# Appendix: Maximum power and the efficiency at maximum power of a thermoelectric couple

## 1. Result and conventions

A couple consists of one p-type leg and one n-type leg. The legs are thermally in parallel between a hot junction at $T_h$ and a cold end at $T_c<T_h$, and electrically in series with a load. Both temperatures are held fixed whatever the current. With $\Delta T=T_h-T_c$ and $\eta_C=\Delta T/T_h$, the result is

$$P_{\max}=\frac{\alpha^2\Delta T^2}{4R}\quad\text{at } R_L=R,\qquad
\eta(P_{\max})=\frac{\eta_C}{2+\dfrac{4}{ZT_h}-\dfrac{\eta_C}{2}} .$$

Here $R_L$ is the load resistance, $\alpha=\alpha_p-\alpha_n>0$ is the Seebeck coefficient of the couple, $R=R_p+R_n$ is its internal resistance, $K=K_p+K_n$ is its thermal conductance at zero current, and $Z=\alpha^2/(KR)$. The efficiency $\eta$ is the electrical power $P$ in the load divided by the heat flow $Q_h$ drawn from the hot reservoir.

The coordinate $x$ runs from the hot junction, $x=0$, to the cold end, $x=L_i$, of leg $i=p,n$. A prime denotes $d/dx$. The current $I>0$ flows from hot to cold in the p-type leg and from cold to hot in the n-type leg, so the signed currents along $x$ are $I_p=I$ and $I_n=-I$.

The premises common to both derivations are these:

- The state is steady, and heat and current flow along $x$.
- In each leg the Seebeck coefficient $\alpha_i$, the resistivity $\rho_i$ and the thermal conductivity $\kappa_i$ are constants.
- The legs lose no heat through their sides.
- Contacts and metal bridges have no electrical or thermal resistance.

Let $\phi$ be the electrochemical potential per unit charge and $A_i$ the cross-section. The transport laws for the potential gradient and the heat flow are

$$-\phi'=\frac{\rho_i I_i}{A_i}+\alpha_i T',\qquad
Q_i=\alpha_i I_i T-\kappa_i A_i T' .$$

In the steady state the energy flow $\phi I_i+Q_i$ does not depend on $x$. Setting its derivative to zero and inserting $\phi'$ cancels the two terms in $\alpha_i I_iT'$ and leaves

$$-(\kappa_i A_i T')'=\frac{\rho_i I^2}{A_i}. \tag{1}$$

The conducted heat flow thus grows along the leg by the Joule heat released there.

At either end the Peltier terms of the two legs add to $\alpha_p I T-\alpha_n I T=\alpha I T$. The reservoirs therefore exchange the heat flows

$$Q_h=\alpha I T_h+q_h,\qquad Q_c=\alpha I T_c+q_c, \tag{2}$$

where $q_h$ and $q_c$ are the sums over both legs of the conducted flow $-\kappa_iA_iT'$ at the hot and the cold end. What remains is to find the conducted flows and the best operating point. The two derivations do this in different ways.

## 2. First derivation: temperature profile and load resistance

### Current and power

In this derivation each leg has a uniform cross-section, so that $R_i=\rho_iL_i/A_i$ and $K_i=\kappa_iA_i/L_i$. The load is a resistor $R_L$.

Integrating the first transport law along the p-type leg gives

$$\phi_p(L_p)-\phi(0)=\alpha_p\Delta T-IR_p .$$

Along the n-type leg the current has the opposite sign, and

$$\phi_n(L_n)-\phi(0)=\alpha_n\Delta T+IR_n .$$

The bridge at the hot junction gives both legs the same $\phi(0)$. Subtracting the second line from the first gives the terminal voltage

$$V=\alpha\Delta T-IR .$$

With $V=IR_L$ the current and the power in the load are

$$I=\frac{\alpha\Delta T}{R+R_L},\qquad
P=I^2R_L=\frac{\alpha^2\Delta T^2R_L}{(R+R_L)^2}. \tag{3}$$

Differentiation at fixed $\Delta T$ gives

$$\frac{dP}{dR_L}=\alpha^2\Delta T^2\,\frac{R-R_L}{(R+R_L)^3}.$$

The derivative is positive for $R_L<R$ and negative for $R_L>R$. The power therefore has its largest value at $R_L=R$, where

$$I_m=\frac{\alpha\Delta T}{2R},\qquad P_{\max}=\frac{\alpha^2\Delta T^2}{4R}. \tag{4}$$

### Heat drawn from the hot reservoir

For a uniform leg equation (1) reads $T''=-\rho_iI^2/(\kappa_iA_i^2)$. Its solution with $T(0)=T_h$ and $T(L_i)=T_c$ is

$$T(x)=T_h-\Delta T\,\frac{x}{L_i}+\frac{\rho_iI^2}{2\kappa_iA_i^2}\,x(L_i-x). \tag{5}$$

The first two terms are the linear profile at zero current. The third is the rise caused by Joule heat, and it vanishes at both ends. The slope at $x=0$ gives the conducted flow into the leg,

$$-\kappa_iA_iT'(0)=\frac{\kappa_iA_i}{L_i}\Delta T-\frac{\rho_iL_i}{2A_i}I^2
=K_i\Delta T-\tfrac12I^2R_i .$$

Half of the Joule heat of the leg is thus credited to the hot end. Summing over the legs and using equation (2) gives

$$Q_h=\alpha IT_h+K\Delta T-\tfrac12I^2R. \tag{6}$$

### Efficiency at the matched load

Inserting $I_m$ from equation (4) turns equation (6) into

$$Q_h=\frac{\alpha^2T_h\Delta T}{2R}+K\Delta T-\frac{\alpha^2\Delta T^2}{8R}
=\frac{\alpha^2T_h\Delta T}{4R}\left(2+\frac{4KR}{\alpha^2T_h}-\frac{\Delta T}{2T_h}\right).$$

In the same factor the power is

$$P_{\max}=\frac{\alpha^2T_h\Delta T}{4R}\,\frac{\Delta T}{T_h}.$$

The common factor cancels in the quotient. With $KR/\alpha^2=1/Z$ and $\Delta T/T_h=\eta_C$ this gives

$$\eta(P_{\max})=\frac{\eta_C}{2+4/(ZT_h)-\eta_C/2}.$$

## 3. Second derivation: a first integral and the energy per charge

### Conducted flows without a temperature profile

This derivation does not solve for $T(x)$ and does not use the voltage law of the circuit. The cross-section $A_i(x)$ may vary along the leg, provided each cross-section is isothermal and the flow can be treated as one-dimensional. The resistance and the thermal conductance are then

$$R_i=\rho_i\int_0^{L_i}\frac{dx}{A_i},\qquad
\frac1{K_i}=\frac1{\kappa_i}\int_0^{L_i}\frac{dx}{A_i},$$

so that $R_iK_i=\rho_i\kappa_i$ for every such shape.

Let $q_i(x)=-\kappa_iA_iT'$ be the conducted flow in leg $i$, with end values $q_{i,h}$ and $q_{i,c}$. Equation (1) is $q_i'=\rho_iI^2/A_i$, and its integral over the leg is

$$q_{i,c}-q_{i,h}=I^2R_i. \tag{7}$$

Multiplying $q_i'=\rho_iI^2/A_i$ by $2q_i=-2\kappa_iA_iT'$ removes the cross-section:

$$(q_i^2)'=-2\rho_i\kappa_iI^2T' .$$

The quantity $q_i^2+2\rho_i\kappa_iI^2T$ is therefore the same at every point of the leg. Comparing its two end values gives

$$q_{i,c}^2-q_{i,h}^2=2\rho_i\kappa_iI^2\Delta T=2R_iK_iI^2\Delta T. \tag{8}$$

For $I\neq0$, dividing equation (8) by equation (7) yields

$$q_{i,c}+q_{i,h}=2K_i\Delta T. \tag{9}$$

The sum and the difference of the end values determine each of them:

$$q_{i,h}=K_i\Delta T-\tfrac12I^2R_i,\qquad
q_{i,c}=K_i\Delta T+\tfrac12I^2R_i .$$

### Work per unit charge

Let $\Phi_h=Q_h/I$ and $\Phi_c=Q_c/I$ be the heat taken in and the heat given off per unit charge that passes through the couple. Equation (2) gives

$$\Phi_h=\alpha T_h+\frac{K\Delta T}{I}-\frac{IR}{2},\qquad
\Phi_c=\alpha T_c+\frac{K\Delta T}{I}+\frac{IR}{2}. \tag{10}$$

By conservation of energy their difference is the work done on the load per unit charge, which is the terminal voltage:

$$V=\Phi_h-\Phi_c=\alpha\Delta T-IR .$$

The thermal conductance drops out of this difference. Solving for the current, $I=(\alpha\Delta T-V)/R$, gives the power as a product of two factors whose sum is fixed, and completing the square gives

$$P=VI=\frac{V(\alpha\Delta T-V)}{R}
=\frac1R\left[\frac{\alpha^2\Delta T^2}{4}-\left(V-\frac{\alpha\Delta T}{2}\right)^2\right]. \tag{11}$$

The square is never negative, so $P\le\alpha^2\Delta T^2/(4R)$. Equality holds at $V=\alpha\Delta T/2$. The current is then $\alpha\Delta T/(2R)$, and the load presents the resistance $V/I=R$. The excluded case $I=0$ delivers no power and cannot be the maximum.

### Efficiency as a ratio of energies per charge

At this operating point $K\Delta T/I=2KR/\alpha=2\alpha/Z$ and $IR/2=\alpha\Delta T/4$. Equation (10) becomes

$$\Phi_h=\alpha\left(T_h+\frac2Z-\frac{\Delta T}{4}\right).$$

The efficiency is the work per charge divided by the heat taken in per charge:

$$\eta(P_{\max})=\frac{V}{\Phi_h}=\frac{\Delta T/2}{T_h+2/Z-\Delta T/4}
=\frac{\eta_C}{2+4/(ZT_h)-\eta_C/2}.$$

The last step multiplies numerator and denominator by $2/T_h$.

## 4. Limits and consequences

**Large $Z$.** At fixed temperatures the term $4/(ZT_h)$ falls as $Z$ grows, so $\eta(P_{\max})$ rises towards

$$\lim_{Z\to\infty}\eta(P_{\max})=\frac{\eta_C}{2-\eta_C/2}.$$

Heat conduction at zero current no longer contributes in this limit. The Joule heat remains, which is why the limit lies below $\eta_C$.

**Small temperature difference.** Let $T_h$ and $T_c$ approach a common temperature $T$ at fixed $Z$. The term $\eta_C/2$ in the denominator then vanishes, and to leading order in $\Delta T$

$$\eta(P_{\max})\simeq\frac{\eta_C}{2+4/(ZT)}=\frac{\eta_C}{2}\,\frac{ZT}{ZT+2}.$$

**Leg length.** Multiplying both leg lengths by a factor $s$ at fixed cross-sections changes $R$ to $sR$ and $K$ to $K/s$. The product $KR$ and hence $\eta(P_{\max})$ stay the same, while $P_{\max}$ changes to $P_{\max}/s$.

**Maximum efficiency is a different point.** With $m=R_L/R$, equations (3) and (6) give

$$\eta(m)=\frac{\eta_C\,m}{(1+m)+(1+m)^2/(ZT_h)-\eta_C/2}. \tag{12}$$

Its logarithmic derivative at the matched load is

$$\left.\frac{1}{\eta}\frac{d\eta}{dm}\right|_{m=1}=\frac{1-\eta_C/2}{2+4/(ZT_h)-\eta_C/2}>0 .$$

A load somewhat larger than $R$ therefore gives a higher efficiency and a lower power. To find the best load for efficiency, divide the denominator of equation (12) by $m$ and differentiate. The result is

$$\frac1{ZT_h}-\frac1{m^2}\left(1-\frac{\eta_C}{2}+\frac1{ZT_h}\right),$$

which changes from negative to positive at

$$m_\eta=\sqrt{1+ZT_h\left(1-\frac{\eta_C}{2}\right)}=\sqrt{1+\frac{Z(T_h+T_c)}{2}} .$$

The efficiency is thus largest at $m_\eta>1$.

## 5. A model couple of doped semiconductors

Consider a model couple with one p-type and one n-type doped semiconductor leg between $T_c=$ 500 K and $T_h=$ 1100 K. The leg parameters are assumed:

| Assumed parameter | p-type leg | n-type leg |
|---|---|---|
| Seebeck coefficient (mV/K) | 0.22 | −0.18 |
| Resistivity (mΩ cm) | 2 | 1.5 |
| Thermal conductivity (W/(m K)) | 4 | 5 |
| Length (mm) | 5 | 5 |
| Cross-section (mm²) | 4 | 4 |

These values give $\alpha=$ 0.400 mV/K, $R=$ 43.8 mΩ and $K=$ 7.20 mW/K. It follows that $ZT_h=$ 0.559 and $\eta_C=$ 54.5 %.

At the matched load the current is 2.74 A and the terminal voltage is 0.120 V. The power is $P_{\max}=$ 0.329 W. The hot reservoir supplies 5.36 W, made up as follows:

- Peltier heat: 1.21 W.
- Conduction at zero current: 4.32 W.
- Joule heat credited to the hot end: 0.165 W, to be subtracted.

The cold reservoir receives 5.03 W, and the difference of the two heat flows is $P_{\max}$. The efficiency at maximum power is 6.14 %.

At the midpoint of a uniform leg the last term of equation (5) equals $I^2R_i/(8K_i)$. In the p-type leg of the model this raises the temperature by 7.35 K above the linear profile.

The load ratio for maximum efficiency is $m_\eta=$ 1.19. It raises the efficiency to 6.181 %, compared with 6.138 % at the matched load, and lowers the power to 99.3 % of $P_{\max}$.

Maximising equation (12) over the load ratio, instead of the power in equation (3), moves the best load above $R_L=R$. The figure shows power and efficiency against $m$, each divided by its own maximum, with $T_h=$ 1100 K and $T_c=$ 500 K held fixed; the efficiency is drawn for the model couple and for $ZT_h=4$. The efficiency of the model couple peaks just beyond the matched load, whereas for $ZT_h=4$ the peak lies at $m_\eta=$ 1.98, where the power is visibly below its maximum.

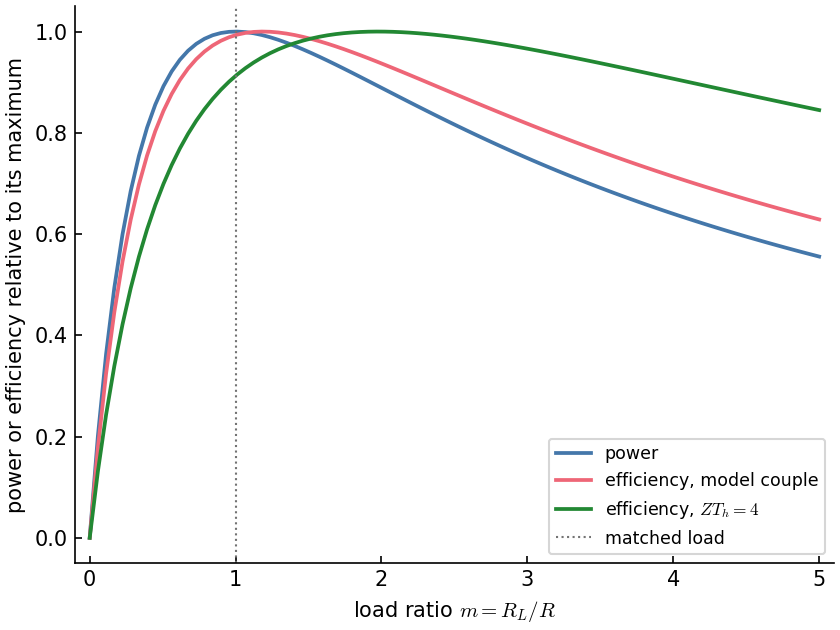

For the same two temperatures, other values of $ZT_h$ give:

| $ZT_h$ | $\eta(P_{\max})$ (%) | $\eta(P_{\max})/\eta_C$ |
|---|---|---|
| 1 | 9.52 | 0.175 |
| 2 | 14.6 | 0.268 |
| 4 | 20.0 | 0.367 |
| $\to\infty$ | 31.6 | 0.579 |

## 6. What each route assumes

Both routes rest on the common premises of Section 1. Constant $\alpha_i$ removes the Thomson heat from equation (1). Constant $\rho_i$ and $\kappa_i$ make $R$ and $K$ independent of the current. Fixed junction temperatures allow $\Delta T$ to be held constant while the operating point is varied.

**The first route** also assumes legs of uniform cross-section and a load that is an ohmic resistor. It uses the voltage law along the legs, and it obtains the heat flow from the full temperature profile. In return it gives the temperature at every point of the leg.

**The second route** also assumes isothermal cross-sections where the leg area varies, and a nonzero current. It uses the energy balance between the two ends in place of the voltage law. Its load may be any device that sets the terminal voltage, since equation (11) is maximised over $V$.

A tapered leg with $A(x)=A_0(1+x/L)$ shows the wider scope of the second route. Its resistance is $R_i=\rho_iL\ln2/A_0$ and its conductance is $K_i=\kappa_iA_0/(L\ln2)$. With $s=\ln(1+x/L)$, equation (1) has the solution

$$T=T_h-\Delta T\,\frac{s}{\ln2}+\frac{\rho_iI^2L^2}{2\kappa_iA_0^2}\,s(\ln2-s).$$

The conducted flow at its hot end is again $K_i\Delta T-I^2R_i/2$, although the leg is not symmetric about its middle.

Neither route assumes that heat is conducted away from the hot junction. At maximum power the sum of the conducted flows at the hot end is $K\Delta T-\alpha^2\Delta T^2/(8R)$, which is negative when $Z\Delta T>8$. In at least one leg the temperature then rises from the hot junction into the interior. Equations (5) and (8) hold for either sign of the slope, so the large-$Z$ limit follows from both routes. In the model couple $Z\Delta T=$ 0.305, and the sum is positive.